# A resistive coating on a thick conductor and a resistor in parallel

Many expect a lossy coating to add its own heat to a conductor's loss. A thin film at dc already shows otherwise. Hold the total current fixed and lay a poor conductor of small sheet conductance $g$ on a film of sheet resistance $R$. The coating's heat, in units of the current squared, is $gR^2$, but the diverted current spares the film $2gR^2$, so the total falls. Now make the metal much thicker than its skin depth and drive it at 10 GHz. The curves solve Maxwell's equations with local Ohm's law for smooth, flat metal of 2 µΩ cm.

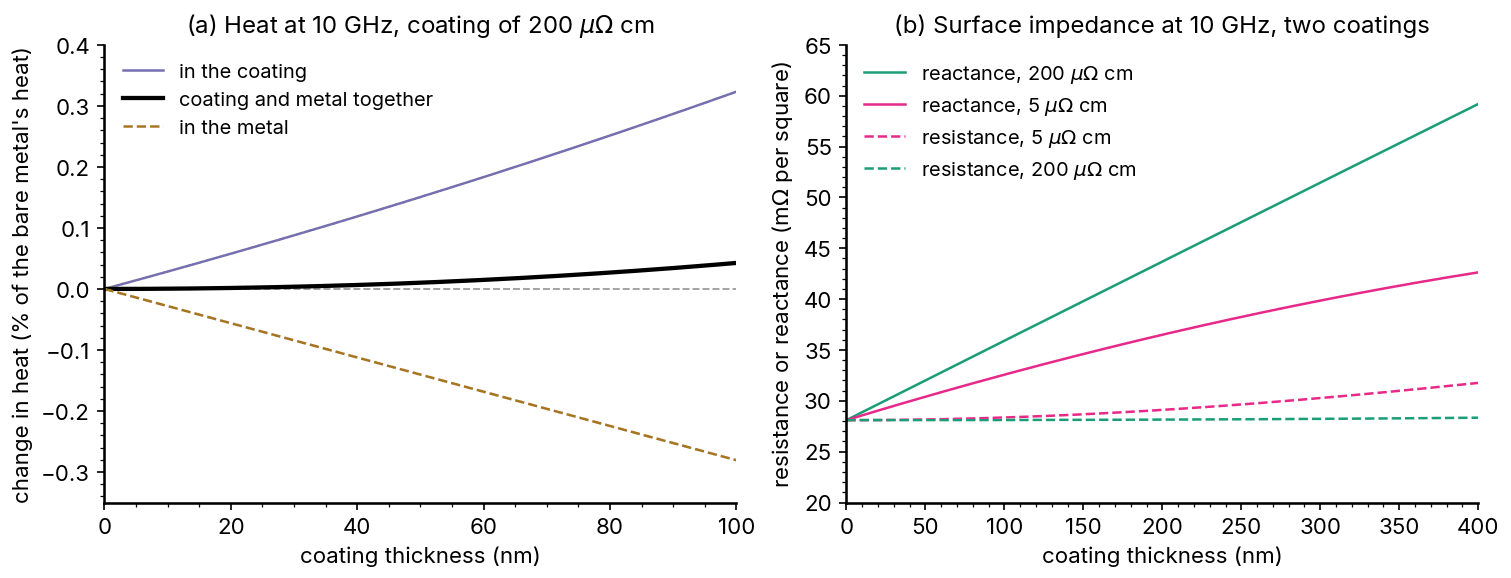

**What carries over.** Current is still diverted, and the metal still cools by $2gR^2$ to first order, where $R$ is now its surface resistance. This is the falling dashed line in (a).

**What changes.** Read that line's drop at 100 nm and halve it: this is the heat a dc coating would gain for the same relief of the metal. The coating's curve stands at more than twice that half. The electric field at the surface now also has a part 90° out of phase with the current, set by the reactance $X$. This part heats the coating without relieving the metal, so the coating gains $g(R^2+X^2)$. The net change is

$$\Delta R = g\,(X^2-R^2).$$

In (b), all four curves leave the axis at one point: bare thick metal has $X=R$. The first-order change therefore vanishes, and the black curve in (a) starts flat.

**Which coating costs more?** The same rule holds for each further slice, with $R$ and $X$ taken at the current outer face. At 400 nm, $X^2-R^2$ is about $59^2-28^2\approx2700$ mΩ² for the 200 µΩ cm coating and $43^2-32^2\approx830$ mΩ² for the 5 µΩ cm one. But the latter conducts 40 times better, so its resistance climbs about $40\times830/2700\approx12$ times faster. Of these two coatings, the better conductor adds more loss.